\section*{Two segments of a roughing line: isothermal viscous throughput}

\subsection*{Premises and conventions}

I model viscous throughput in a long tube with two segments joined at one pressure node. The flow is steady, slow, laminar and fully developed. The gas is ideal, its temperature $T$ is uniform, its viscosity $\eta$ does not depend on pressure, and it does not slip at the wall. The tube has radius $a$ and length $L$; the inlet pressure is $p_1$ and the outlet pressure is $p_2<p_1$.

Throughput $Q$ means pressure times volume flow, both taken at the same cross-section. For an ideal gas it equals $k_{\mathrm B}T$ times the number of molecules passing per unit time. In steady isothermal flow $Q$ is therefore the same at every cross-section, while the volume flow grows as the pressure falls.

\subsection*{What one cross-section gives}

With pressure uniform over the cross-section and inertia dropped, the axial force balance is
\begin{equation}
\frac{\eta}{r}\frac{d}{dr}\left(r\frac{du}{dr}\right)=\frac{dp}{dx},
\qquad u(a)=0 .
\end{equation}
The solution that is regular on the axis is a parabola, and its integral over the cross-section is the volume flow $\dot V$:
\begin{equation}
u=\frac{a^2-r^2}{4\eta}\left(-\frac{dp}{dx}\right),
\qquad
\dot V=\frac{\pi a^4}{8\eta}\left(-\frac{dp}{dx}\right).
\end{equation}
I collect the constants of the whole tube in
\begin{equation}
\kappa=\frac{\pi a^4}{8\eta L}.
\end{equation}

\subsection*{The two-segment model}

I cut the tube into two equal segments joined at one node of unknown pressure $p_m$. In each segment I replace the pressure gradient by the pressure drop over $L/2$, and I convert volume flow to throughput with the arithmetic mean of the two end pressures. This is the rule that defines the model. A segment of half the length has the coefficient $2\kappa$, so
\begin{align}
Q&=2\kappa\,\frac{p_1+p_m}{2}\,(p_1-p_m)=\kappa\,(p_1^2-p_m^2),\\
Q&=2\kappa\,\frac{p_m+p_2}{2}\,(p_m-p_2)=\kappa\,(p_m^2-p_2^2).
\end{align}
Equating the two lines fixes the node, and adding them removes it:
\begin{equation}
p_m=\sqrt{\frac{p_1^2+p_2^2}{2}},
\qquad
Q=\frac{\kappa}{2}\,(p_1^2-p_2^2)=\frac{\pi a^4\,(p_1^2-p_2^2)}{16\,\eta L}.
\end{equation}
The two equations are linear in $p_m^2$, so the node follows without iteration.

Dividing by the total drop gives the conductance
\begin{equation}
C=\frac{Q}{p_1-p_2}=\kappa\bar p,\qquad \bar p=\frac{p_1+p_2}{2}.
\end{equation}
At fixed $a$, $L$ and $\eta$ it is proportional to the mean of the end pressures. The segments have conductances $C_1=\kappa(p_1+p_m)$ and $C_2=\kappa(p_m+p_2)$, which combine in series to $C$. Since $C_2<C_1$, the downstream half takes the larger share of the drop.

\subsection*{Numbers for a roughing line}

I take a line of inner diameter 40 mm and length 5 m. The model gas has the molecular mass of N$_2$, 28 amu, with an assumed viscosity of 1.8 × 10⁻⁵ Pa\,s and an assumed temperature of 300 K. The results below belong to this model gas. State A has its inlet at 1000 Pa; state B has a lower inlet pressure and the same pressure drop.

\begin{center}
\begin{tabular}{lll}
\hline
 & State A & State B\\
\hline
$p_1$ (Pa) & 1000 & 500\\
$p_2$ (Pa) & 990 & 490\\
$p_m$ (Pa) & 995.0126 & 495.0253\\
$Q$ (Pa\,m$^3$/s) & 6.946 & 3.456\\
$C$ (m$^3$/s) & 0.6946 & 0.3456\\
\hline
\end{tabular}
\end{center}

The ratio of the conductances, B to A, is 0.4975, and so is the ratio of the mean pressures. In state A the two segments have $C_1=$ 1.393 m$^3$/s and $C_2=$ 1.386 m$^3$/s. The node lies above $\bar p$ by 0.0126 Pa, in agreement with
\begin{equation}
p_m-\bar p=\frac{(p_1-p_2)^2}{4\,(p_m+\bar p)} .
\end{equation}

\subsection*{Comparison with the continuous tube}

Without any segments, constancy of $Q=p\dot V$ reads
\begin{equation}
Q=-\frac{\pi a^4}{8\eta}\,p\,\frac{dp}{dx}.
\end{equation}
Integrating from $x=0$ to $x=L$ gives
\begin{equation}
QL=\frac{\pi a^4}{8\eta}\int_{p_2}^{p_1}p\,dp
=\frac{\pi a^4}{16\eta}\,(p_1^2-p_2^2),
\end{equation}
which is the throughput of the two-segment model. Integrating to an intermediate $x$ gives the profile
\begin{equation}
p(x)=\sqrt{p_1^2-(p_1^2-p_2^2)\,\frac{x}{L}} .
\end{equation}
At $x=L/2$ this is $p_m$. The model thus reproduces both the throughput and the midpoint pressure with no discretisation error.

The reason is that the integral of $p$ over a pressure interval equals the arithmetic mean of the end values times the width of the interval. For $N$ equal segments with node pressures $P_0=p_1,\dots,P_N=p_2$, the same rule reads
\begin{equation}
Q=\frac{N\kappa}{2}\,(P_{j-1}^2-P_j^2),\qquad j=1,\dots,N .
\end{equation}
The sum over $j$ telescopes to $NQ=N\kappa(p_1^2-p_2^2)/2$, so $N$ cancels and every subdivision gives the same $Q$.

\subsection*{A control on the averaging rule}

To see that the arithmetic mean matters, I replace it by the upstream pressure of each segment. One segment then gives $Q'=\kappa p_1(p_1-p_2)$. For two segments the node $p_m'$ obeys
\begin{equation}
p_1(p_1-p_m')=p_m'(p_m'-p_2),
\end{equation}
with the positive root
\begin{equation}
p_m'=\frac{-(p_1-p_2)+\sqrt{(p_1-p_2)^2+4p_1^2}}{2},
\end{equation}
and the throughput is $Q''=2\kappa p_1(p_1-p_m')$. In state A, $Q'/Q=$ 1.00503 and $Q''/Q=$ 1.00251. The upstream rule overestimates the throughput in both cases, and its answer depends on the number of segments.

How does the error of the upstream rule grow with the pressure drop? The plot shows $Q'/Q$ and $Q''/Q$ against $p_2/p_1$, the only parameter on which they depend, for tubes in which the premises of slow viscous flow hold. Both ratios rise as $p_2/p_1$ falls, and the second segment removes only part of the excess, while the arithmetic mean stays at 1.

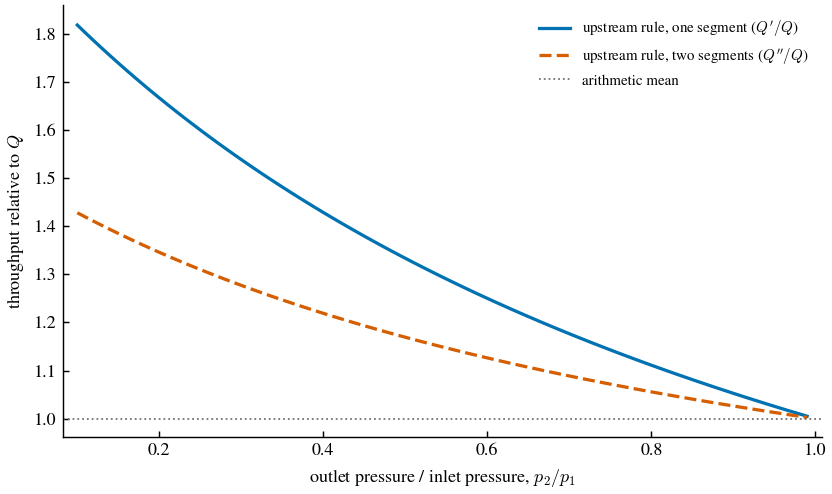

The mean in $C=\kappa\bar p$ is also not the average of pressure over the length. From the profile, that average is
\begin{equation}
\frac1L\int_0^L p\,dx=\frac{2}{3}\,\frac{p_1^3-p_2^3}{p_1^2-p_2^2}
=\bar p+\frac{(p_1-p_2)^2}{6\,(p_1+p_2)} ,
\end{equation}
which in state A exceeds $\bar p$ by 0.00838 Pa.

\subsection*{Is the flow slow and laminar in these states?}

Let $U=Q/(\pi a^2p)$ be the mean velocity, $\rho$ the density and $m$ the molecular mass. For the parabolic profile the momentum flux per unit area is $\tfrac{4}{3}\rho U^2$. Since $\rho U$ is constant and $U\propto 1/p$, its gradient is $\tfrac{4}{3}\rho U^2(-p^{-1}dp/dx)$. Relative to the driving gradient $-dp/dx$, the dropped inertia is
\begin{equation}
\epsilon=\frac{4}{3}\,\frac{\rho U^2}{p}=\frac{4}{3}\,\frac{mU^2}{k_{\mathrm B}T}.
\end{equation}
It is largest at the outlet, where $U$ is largest. There I find 0.047\,\% in state A and 0.047\,\% in state B.

The Reynolds number based on the diameter is the same along the whole tube:
\begin{equation}
\mathrm{Re}=\frac{2\rho U a}{\eta}=\frac{2mQ}{\pi a\,\eta\,k_{\mathrm B}T}.
\end{equation}
It is 138 in state A and 68.6 in state B, both below the ceiling of 2000 that I assumed for laminar flow.